\section*{Growth of cobalt silicide precipitates from negligible size}

Cobalt dissolved in a silicon wafer during a high-temperature soak can become supersaturated when the wafer is brought to a lower temperature. If the excess then collects in spherical silicide particles, the precipitated fraction $w$ obeys
\begin{equation}
\frac{dw}{dt}=\frac{3D\Omega\,\Delta C}{R^{2}}\,w^{1/3}(1-w),
\label{rate}
\end{equation}
and, for growth from negligible size, its early course is
\begin{equation}
w=\left(\frac{2D\Omega\,\Delta C\,t}{R^{2}}\right)^{3/2},\qquad w\ll 1 .
\label{early}
\end{equation}
Two derivations follow. The first finds the steady flow of cobalt to one particle. The second finds the decay rate of the excess in a closed cell.

\subsection*{Definitions and atom balance}

The symbols have these meanings.
\begin{itemize}
\item $D$ is the diffusion coefficient of dissolved cobalt at the precipitation temperature.
\item $C$ is the mean dissolved concentration in atoms per volume. It starts at $C_0$ and ends at the equilibrium value $C_e$.
\item $\Delta C=C_0-C_e$ is the initial excess.
\item $\Omega$ is the volume of silicide per cobalt atom, so it includes the silicon bound to that atom.
\item $N$ is the number of particles per volume. All have the same radius $r(t)$, which ends at $R$.
\item $\rho$ is the distance from the centre of a particle.
\end{itemize}

The particles start as seeds of radius $r_0$. Their cobalt is counted in $\Delta C$, and $r_0$ goes to zero at the end, where $\Delta C$ becomes $C_0-C_e$. The product $\Omega C_0$ is taken to be much smaller than 1. The volume of the particles, and the dissolved atoms that this volume contained before, can then be left out of the balance.

A particle of radius $r$ holds $4\pi r^3/(3\Omega)$ cobalt atoms. When precipitation is complete, the particles hold the whole excess:
\begin{equation}
\Delta C=\frac{4\pi N R^{3}}{3\Omega}.
\label{final}
\end{equation}
The precipitated fraction is the ratio of the present to the final particle volume, and the rest of the excess is still dissolved:
\begin{equation}
w=\left(\frac{r}{R}\right)^{3},\qquad C-C_e=\Delta C\,(1-w).
\label{balance}
\end{equation}

Each particle has a share $1/N$ of the crystal volume. A sphere of this volume has the radius $L$ given by
\begin{equation}
\frac{4\pi L^{3}}{3}=\frac{1}{N},\qquad\text{so that}\qquad \left(\frac{R}{L}\right)^{3}=\Omega\,\Delta C .
\label{cell}
\end{equation}
The second relation follows from (\ref{final}). A small $\Omega\Delta C$ therefore means that the final radius is small compared with the cell radius.

\subsection*{First derivation: steady flow to one particle}

\textbf{Step 1: the concentration profile.} Consider one particle in a large crystal. The concentration is $C_e$ at its surface and $C$ far away. A steady, spherically symmetric profile $c(\rho)$ satisfies
\begin{equation}
\frac{1}{\rho^{2}}\frac{d}{d\rho}\left(\rho^{2}\frac{dc}{d\rho}\right)=0 .
\end{equation}
Two integrations give $c=A+B/\rho$. The far condition sets $A=C$, and the surface condition sets $B=-(C-C_e)r$. Hence
\begin{equation}
c(\rho)=C-(C-C_e)\frac{r}{\rho}.
\label{profile}
\end{equation}

\textbf{Step 2: the arrival rate.} By Fick's first law, the number of atoms that flow inward through a sphere of radius $\rho$ per time is
\begin{equation}
J=4\pi\rho^{2}D\frac{dc}{d\rho}=4\pi D r\,(C-C_e).
\label{flow}
\end{equation}
It does not depend on $\rho$, as a steady state requires. It is proportional to the radius of the particle, not to its area: the area grows as $r^2$, while the gradient at the surface falls as $1/r$.

\textbf{Step 3: the growth of the radius.} Each arriving atom adds the volume $\Omega$. Therefore
\begin{equation}
4\pi r^{2}\frac{dr}{dt}=\Omega J
\qquad\Longrightarrow\qquad
\frac{dr}{dt}=\frac{D\Omega\,(C-C_e)}{r}.
\label{radius}
\end{equation}

\textbf{Step 4: the precipitated fraction.} Differentiating $w=(r/R)^3$, then inserting (\ref{radius}) and the atom balance (\ref{balance}), gives
\begin{equation}
\frac{dw}{dt}=\frac{3r^{2}}{R^{3}}\frac{dr}{dt}
=\frac{3D\Omega\,\Delta C}{R^{2}}\,\frac{r}{R}\,(1-w).
\end{equation}
Since $r/R=w^{1/3}$, this is the rate law (\ref{rate}).

\textbf{Step 5: early times.} Equation (\ref{radius}), multiplied by $2r$, reads
\begin{equation}
\frac{d(r^{2})}{dt}=2D\Omega\,\Delta C\,(1-w).
\end{equation}
While $w\ll1$, the last factor is replaced by 1, and $r^2=r_0^2+2D\Omega\Delta C\,t$. For $r_0\to0$ the radius grows as the square root of time. Its cube, divided by $R^3$, is the early law (\ref{early}).

\subsection*{Second derivation: decay of the excess in a closed cell}

\textbf{Step 1: the cell problem.} Divide the crystal into equal cells, each with one particle at its centre, and replace each cell by a sphere of radius $L$. No net flow crosses the border between equal cells. The local excess $u(\rho,t)=c-C_e$ then satisfies
\begin{equation}
\frac{\partial u}{\partial t}=D\nabla^{2}u,\qquad u(r,t)=0,\qquad
\left.\frac{\partial u}{\partial\rho}\right|_{\rho=L}=0 .
\label{cellproblem}
\end{equation}

\textbf{Step 2: the lowest mode.} For a given radius $r$, a spatial mode that vanishes at the particle surface is
\begin{equation}
\phi(\rho)=\frac{\sin[q(\rho-r)]}{\rho},\qquad D\nabla^{2}\phi=-\lambda\phi,\qquad \lambda=Dq^{2}.
\end{equation}
The condition $\phi'(L)=0$ requires $\tan[q(L-r)]=qL$. With $x=q(L-r)$ and $\varepsilon=r/L$ this becomes
\begin{equation}
\frac{\tan x}{x}=\frac{1}{1-\varepsilon}.
\label{root}
\end{equation}
Between $x=0$ and $x=\pi/2$ the left side rises from 1 without bound. There is thus one root in this interval, and it belongs to the slowest decay.

\textbf{Step 3: its decay rate.} For small $\varepsilon$ the root is small. The expansions $\tan x/x=1+x^2/3+2x^4/15+\dots$ and $1/(1-\varepsilon)=1+\varepsilon+\varepsilon^2+\dots$ give $x^2=3\varepsilon(1-\varepsilon/5+\dots)$. Since $\lambda=Dx^2/(L-r)^2$,
\begin{equation}
\lambda(r)=\frac{3Dr}{L^{3}}\left(1+\frac{9}{5}\frac{r}{L}+\dots\right).
\label{lambda}
\end{equation}
The rate law keeps the leading term.

\textbf{Step 4: the loss from the matrix.} The dissolved excess in a cell is
\begin{equation}
M=\int_r^L 4\pi\rho^{2}u\,d\rho=\frac{4\pi L^{3}}{3}\,\Delta C\,(1-w).
\end{equation}
The lower limit moves as the particle grows, but it adds nothing to $dM/dt$, because $u$ vanishes there. Let $u$ have the shape of the lowest mode for the current radius. Integrating $D\nabla^2u=-\lambda u$ over the matrix then gives $dM/dt=-\lambda(r)M$, or
\begin{equation}
\frac{dw}{dt}=\lambda(r)\,(1-w)=\frac{3Dr}{L^{3}}\,(1-w).
\end{equation}
By (\ref{cell}), $1/L^3=\Omega\Delta C/R^3$. With $r=Rw^{1/3}$ the rate law (\ref{rate}) follows again, this time without a growth equation for the radius.

\textbf{Step 5: early times.} Define the rate constant
\begin{equation}
k=\frac{3D\Omega\,\Delta C}{R^{2}}=4\pi NDR .
\label{k}
\end{equation}
Dividing (\ref{rate}) by $w^{1/3}$ and integrating from the seed value $w_0=(r_0/R)^3$ gives
\begin{equation}
\frac{3}{2}\left(w^{2/3}-w_0^{2/3}\right)=k\int_0^t\left[1-w(t')\right]dt' .
\end{equation}
Because $w$ increases, the integral lies between $t\,[1-w(t)]$ and $t$. For $w_0\to0$ this encloses the fraction:
\begin{equation}
\left[\frac{2kt}{3}(1-w)\right]^{3/2}\le w\le\left(\frac{2kt}{3}\right)^{3/2}.
\end{equation}
The two bounds merge as $w\to0$. Their common form is (\ref{early}), since $2k/3=2D\Omega\Delta C/R^2$.

The seed also settles a mathematical ambiguity. With $w=0$ at the start, (\ref{rate}) is satisfied by $w=0$ at all times as well as by the growing solution. Any seed of positive size selects growth, and the limit $r_0\to0$ keeps that choice.

\subsection*{What each route assumes}

\textbf{Both routes} use these premises:
\begin{itemize}
\item The particles are equal spheres, and their number stays fixed during growth.
\item The temperature is constant, so $D$ and $C_e$ are constant.
\item The concentration at the particle surface is $C_e$ for every radius. This leaves out a reaction barrier at the interface and the effect of curvature on solubility.
\item Wafer surfaces and other sinks take up no cobalt.
\item $\Omega C_0\ll1$.
\end{itemize}

\textbf{The first route} also assumes a steady profile around a slowly growing particle. The diffusion time over one radius is $r^2/D$. By (\ref{radius}), the time scale of growth, $r/(dr/dt)$, is $r^2/[D\Omega(C-C_e)]$. Their ratio is $\Omega(C-C_e)$, which is at most $\Omega\Delta C$.

This route further equates the far concentration with the mean. The deficit in (\ref{profile}), integrated over the matrix of one cell and divided by the cell volume and by $C-C_e$, is
\begin{equation}
\frac{3r}{2L}\left(1-\frac{r^{2}}{L^{2}}\right).
\end{equation}
The identification therefore requires $r\ll L$.

\textbf{The second route} needs neither a steady profile nor an infinite crystal. It assumes equal spherical cells with closed borders, and an excess that keeps the shape of the lowest mode as the radius changes. It also needs $r\ll L$, because it drops the correction in (\ref{lambda}).

\subsection*{The full time course}

With $y=r/R=w^{1/3}$, the rate law becomes $k\,dt=3y\,dy/(1-y^3)$. Partial fractions turn the right side into
\begin{equation}
\frac{3y}{1-y^{3}}=\frac{1}{1-y}+\frac{y-1}{1+y+y^{2}},
\end{equation}
and integration from $y=0$ gives
\begin{equation}
kt=\frac{1}{2}\ln\frac{1+y+y^{2}}{(1-y)^{2}}-\sqrt{3}\,\arctan\frac{\sqrt{3}\,y}{2+y}.
\label{full}
\end{equation}

For small $y$, integrating the series $3y+3y^4+\dots$ gives $kt=3y^2/2+3y^5/5+\dots$. Solving for $w=y^3$ yields the first correction to the early law:
\begin{equation}
w=s\left(1-\frac{3}{5}s+\dots\right),\qquad s=\left(\frac{2kt}{3}\right)^{3/2}.
\end{equation}
To this order, the early law overstates $w$ by the relative amount $3w/5$.

Near completion, $y\to1$ in (\ref{full}) gives an exponential approach:
\begin{equation}
1-w\simeq 3\sqrt{3}\,e^{-\pi/(2\sqrt{3})}\,e^{-kt}.
\end{equation}

\subsection*{A model wafer after the soak}

Take a model wafer soaked at 1000~$^\circ$C and then held at a constant lower temperature. The model assumes these parameters:
\begin{itemize}
\item dissolved cobalt after the soak, $C_0$: 10¹⁵~cm$^{-3}$
\item equilibrium concentration during the hold, $C_e$: 10¹³~cm$^{-3}$
\item particle density, $N$: 10⁹~cm$^{-3}$
\item diffusion coefficient, $D$: 10⁻⁶~cm$^2$/s
\item silicide volume per cobalt atom, $\Omega$: 0.04~nm$^3$
\end{itemize}

Equation (\ref{final}) gives a final radius of 21.1~nm, and (\ref{cell}) gives a cell radius of 6200~nm. The time constant $1/k$ is 37.6~s.

Some of the approximations can be checked with the same numbers. The product $\Omega\Delta C$ is 3.96 × 10⁻⁸. The correction $9r/(5L)$ in (\ref{lambda}) reaches 0.00614 at the final radius. The next root of (\ref{root}), taken at the final radius, belongs to a mode that decays with a time constant of 0.0189~s, which is shorter than $1/k$.

After 10~s, the full solution gives $w=$~0.0713 and the early law gives $w=$~0.0746. The times needed to reach three fractions are:

\begin{center}
\begin{tabular}{cccc}
\hline
$w$ & $r/R$ & $t$ from (\ref{full}), s & $t$ from (\ref{early}), s\\
\hline
1/10 & 0.464 & 12.7 & 12.2\\
1/2 & 0.794 & 46.3 & 35.6\\
9/10 & 0.965 & 113 & 52.6\\
\hline
\end{tabular}
\end{center}

The early law gives shorter times because it leaves out the depletion factor $1-w$. The last two rows lie outside its condition $w\ll1$ and show the effect of that factor.

The plot below shows the time to reach a fraction $w$ from (\ref{full}) and from (\ref{early}), with $C_0=$~10¹⁵~cm$^{-3}$, $C_e=$~10¹³~cm$^{-3}$, $N=$~10⁹~cm$^{-3}$, $D=$~10⁻⁶~cm$^2$/s and $\Omega=$~0.04~nm$^3$ held fixed. The two curves run together at small $w$ and then separate. Towards completion the full solution climbs ever more steeply, while the early law keeps flattening.

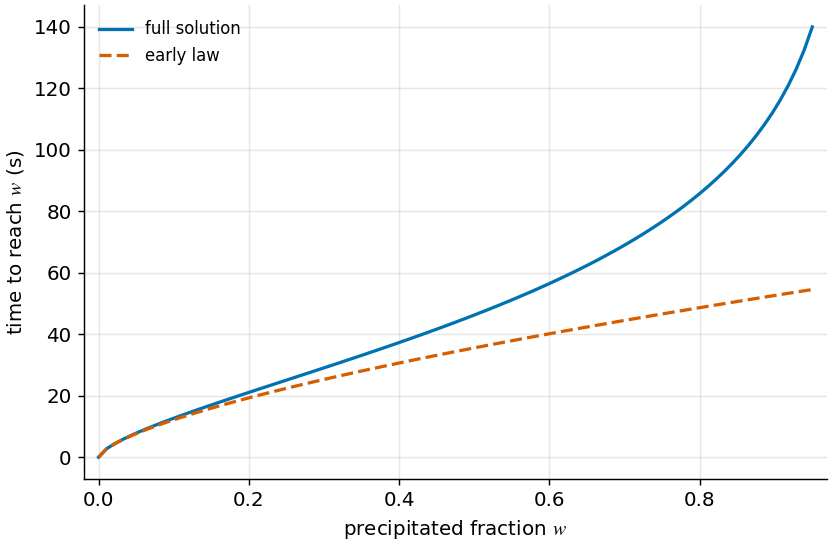

At fixed $\Delta C$, (\ref{final}) gives $R\propto N^{-1/3}$, and (\ref{k}) then gives $k\propto N^{2/3}$. Eight times as many particles halve the final radius and make the time to any chosen fraction four times shorter. At a fixed early time, $w$ is proportional to $R^{-3}$ and hence to $N$, so the same change makes the precipitated fraction eight times larger.